# Wilson–Frenkel growth of a rough (100) interface: solution key

## Problem

A nanosecond laser pulse melts the surface layer of a model semiconductor with the diamond lattice. The melt then refreezes onto the (100) crystal below it.

Represent the interface by one growth site with two states. Derive its velocity at interface temperature $T$, find the limit near the melting temperature $T_m$, and compare the model with the Wilson–Frenkel law

$$V=V_0\,e^{-Q/(k_BT)}\left[1-\exp\!\left(-\frac{L\,\Delta T}{k_BT\,T_m}\right)\right].$$

**Conventions.** The undercooling is $\Delta T=T_m-T$, and $V>0$ means growth of the crystal. $L$ is the latent heat per atom, $Q$ the activation energy for attachment per atom, and $\Delta\mu=\mu_{\text{melt}}-\mu_{\text{crystal}}$ the driving force per atom. The pressure is constant, and $L$, $Q$ and the attempt frequency $\nu$ do not depend on temperature.

**Data.** All material parameters are assumed, so the numerical results belong to the model.

| Assumed parameter | Value |
|---|---|
| melting temperature $T_m$ | 1700 K |
| latent heat $L$ | 0.5 eV per atom |
| activation energy $Q$ | 0.4 eV per atom |
| attempt frequency $\nu$ | 5 × 10¹² s⁻¹ |
| cubic lattice parameter $a$ | 0.54 nm |

## (a) The two-state model (3 marks)

The (100) layers of the diamond lattice are $d=a/4$ apart. Their downward bonds project alternately on $[011]$ and $[01\bar1]$; call the two kinds of layer A and B. The growth site owns an interface area $a^2/2$, which holds one atom per layer. Its state is the kind of layer on top.

Attaching an atom turns A into B or B into A, and so does removing one. The first event moves the interface by $+d$, the second by $-d$. Let $a_A, a_B$ be the attachment rates and $b_A, b_B$ the detachment rates in the two states. The probabilities obey

$$\dot p_A=-(a_A+b_A)\,p_A+(a_B+b_B)\,p_B,\qquad p_A+p_B=1 .$$

With $S=a_A+a_B+b_A+b_B$, the steady state is

$$p_A=\frac{a_B+b_B}{S},\qquad p_B=\frac{a_A+b_A}{S}.$$

The mean velocity is $d$ times the mean excess of attachments over detachments:

$$V=d\left[(a_A-b_A)p_A+(a_B-b_B)p_B\right]=\frac{2d\,(a_Aa_B-b_Ab_B)}{S}. \tag{1}$$

A screw operation of the diamond lattice, a rotation by 90° about a $[100]$ axis with a shift $a/4$, carries A layers into B layers. The melt is isotropic. Hence $a_A=a_B=k_+$ and $b_A=b_B=k_-$, and equation (1) becomes

$$V=\frac{2d\,(k_+^2-k_-^2)}{2(k_++k_-)}=d\,(k_+-k_-). \tag{2}$$

## (b) Driving force (2 marks)

The Gibbs–Helmholtz relation at constant pressure reads

$$\frac{d}{dT}\!\left(\frac{\Delta\mu}{T}\right)=-\frac{L}{T^2}.$$

Melt and crystal coexist at $T_m$, so $\Delta\mu(T_m)=0$. Integration with constant $L$ gives

$$\frac{\Delta\mu}{T}=L\left(\frac1T-\frac1{T_m}\right),\qquad \Delta\mu=\frac{L\,\Delta T}{T_m}. \tag{3}$$

## (c) Rates and growth law (3 marks)

Attachment is thermally activated: $k_+=\nu e^{-Q/(k_BT)}$. An attachment lowers the free energy by $\Delta\mu$, so detailed balance requires

$$\frac{k_-}{k_+}=e^{-x},\qquad x=\frac{\Delta\mu}{k_BT}=\frac{L\,\Delta T}{k_BT\,T_m}.$$

Insertion in equation (2) gives

$$V=V_0\,e^{-Q/(k_BT)}\left(1-e^{-x}\right),\qquad V_0=d\,\nu. \tag{4}$$

This is the Wilson–Frenkel law, with its prefactor identified. For the data, $d=$ 0.135 nm and $V_0=$ 675 m/s.

**Number.** At a given undercooling of 50 K the rates are

- $k_+=$ 3.00 × 10¹¹ s⁻¹,
- $k_-=$ 2.71 × 10¹¹ s⁻¹.

Their difference gives $V=$ 3.98 m/s. If the interface is held at this temperature, a melt of given depth 100 nm refreezes in 25.1 ns.

## (d) Linear limit (3 marks)

Expand equation (4) about $\Delta T=0$, where $T=T_m-\Delta T$. To the order needed,

$$x=\frac{L\,\Delta T}{k_BT_m^2}\left(1+\frac{\Delta T}{T_m}\right),\qquad
e^{-Q/(k_BT)}=e^{-Q/(k_BT_m)}\left(1-\frac{Q\,\Delta T}{k_BT_m^2}\right),$$

and $1-e^{-x}=x-x^2/2$. The product is

$$V=m\,\Delta T\left[1+C\,\Delta T+O(\Delta T^2)\right],$$

$$m=V_0\,e^{-Q/(k_BT_m)}\frac{L}{k_BT_m^2},\qquad
C=\frac1{T_m}\left[1-\frac{Q+L/2}{k_BT_m}\right]. \tag{5}$$

The first term is the linear law $V=m\,\Delta T$. The slope is the same on both sides of $T_m$, so one coefficient $m$ describes slow melting during the laser pulse and slow freezing after it.

For the data, $m=$ 0.0883 m s⁻¹ K⁻¹ and $C=$ −0.00202 K⁻¹.

| $\Delta T$ (K) | $V$ from (4) (m/s) | $m\,\Delta T$ (m/s) | $V/(m\,\Delta T)$ | $1+C\,\Delta T$ |
|---|---|---|---|---|
| −50 | −4.87 | −4.42 | 1.10 | 1.10 |
| 10 | 0.866 | 0.883 | 0.980 | 0.980 |
| 50 | 3.98 | 4.42 | 0.901 | 0.899 |
| 200 | 11.2 | 17.7 | 0.633 | 0.596 |

Here $C<0$. At the tabulated undercoolings the linear law gives too large a growth speed; at the tabulated superheating it gives too small a melting speed.

**Range for a given tolerance.** Let the allowed shortfall $1-V/(m\,\Delta T)$ be 5%. Equation (5) estimates the corresponding undercooling as the tolerance divided by $|C|$, which is 24.7 K. The full law (4) gives a shortfall of 4.95% at that undercooling.

## (e) Maximum growth speed (3 marks)

Write equation (4) as a function of $w=1/T$. Since $x=(L/k_B)(w-1/T_m)$,

$$\frac{dV}{dw}=\frac{V_0}{k_B}\,e^{-Qw/k_B}\left[(Q+L)e^{-x}-Q\right].$$

The bracket falls as $w$ rises and changes sign once, from positive to negative. The speed therefore has a single maximum, at $x_*=\ln(1+L/Q)$:

$$\frac1{T_*}=\frac1{T_m}+\frac{k_B}{L}\ln\!\left(1+\frac LQ\right),\qquad
V_{\max}=V_0\,e^{-Q/(k_BT_*)}\frac{L}{Q+L}. \tag{6}$$

For the data, $T_*=$ 1370 K, an undercooling of 326 K, and $V_{\max}=$ 12.8 m/s. The linear law has no maximum. Beyond $T_*$, further cooling slows attachment more than the larger driving force helps.

The full law bends away from the straight line and turns over at $T_*$, where the linear law gives 28.8 m/s instead of 12.8 m/s. The figure plots both speeds against the undercooling, with $T_m=$ 1700 K, $L=$ 0.5 eV, $Q=$ 0.4 eV, $\nu=$ 5 × 10¹² s⁻¹ and $a=$ 0.54 nm held fixed.

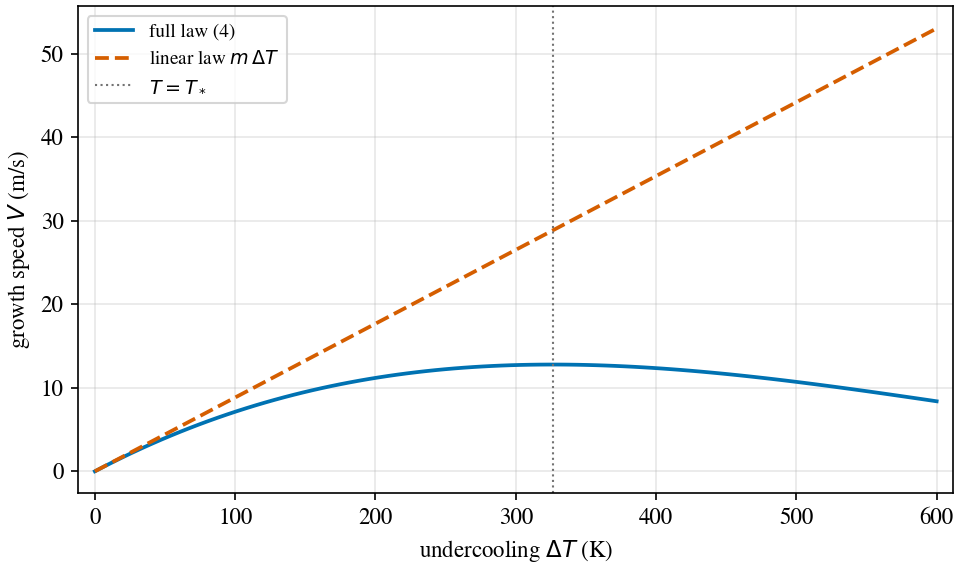

## (f) Comparison with the general statement (4 marks)

**From one site to an interface.** In this model, rough means that every site can gain or lose an atom at every moment, with rates independent of the heights of its neighbours. Each site then has the mean velocity (2). The average over any number of sites has the same value, so the two-state model reproduces the Wilson–Frenkel law at every $\Delta T$ under the stated premises.

**What equivalent layers contribute.** Let a perturbation break the symmetry between A and B, so that the free energy of the site is higher by $g$ when B is on top. Keep both attachment rates at $k_+$. The step from A to B now releases $\Delta\mu-g$, and the step from B to A releases $\Delta\mu+g$. Detailed balance gives

$$b_B=k_+e^{-x+\gamma},\qquad b_A=k_+e^{-x-\gamma},\qquad \gamma=\frac{g}{k_BT}.$$

Equation (1) then yields

$$V_g=d\,k_+\,\frac{1-e^{-2x}}{1+e^{-x}\cosh\gamma}. \tag{7}$$

For $g=0$ the denominator cancels one factor of $1-e^{-2x}=(1-e^{-x})(1+e^{-x})$, and equation (4) returns. For $g\neq0$, $\cosh\gamma>1$ makes the speed smaller in magnitude at every $\Delta T\neq0$.

Near $T_m$, $1-e^{-2x}$ tends to $2x$ and the denominator to $1+\cosh\gamma=2\cosh^2(\gamma/2)$. For constant $g$ the linear law survives with a smaller coefficient:

$$m_g=\frac{m}{\cosh^2\!\left[g/(2k_BT_m)\right]}. \tag{8}$$

For an assumed $g=$ 0.1 eV, $m_g=$ 0.0788 m s⁻¹ K⁻¹, or 0.892 of the symmetric value. At 50 K undercooling, equation (7) gives $V_g=$ 3.55 m/s, against 3.98 m/s for equivalent layers.

**Conclusion.** Detailed balance and equation (3) make the velocity vanish at $T_m$ and linear in $\Delta T$ near it, for either value of $g$. The Wilson–Frenkel form (4), with the coefficient $m$ of equation (5), follows when the two layers are equivalent.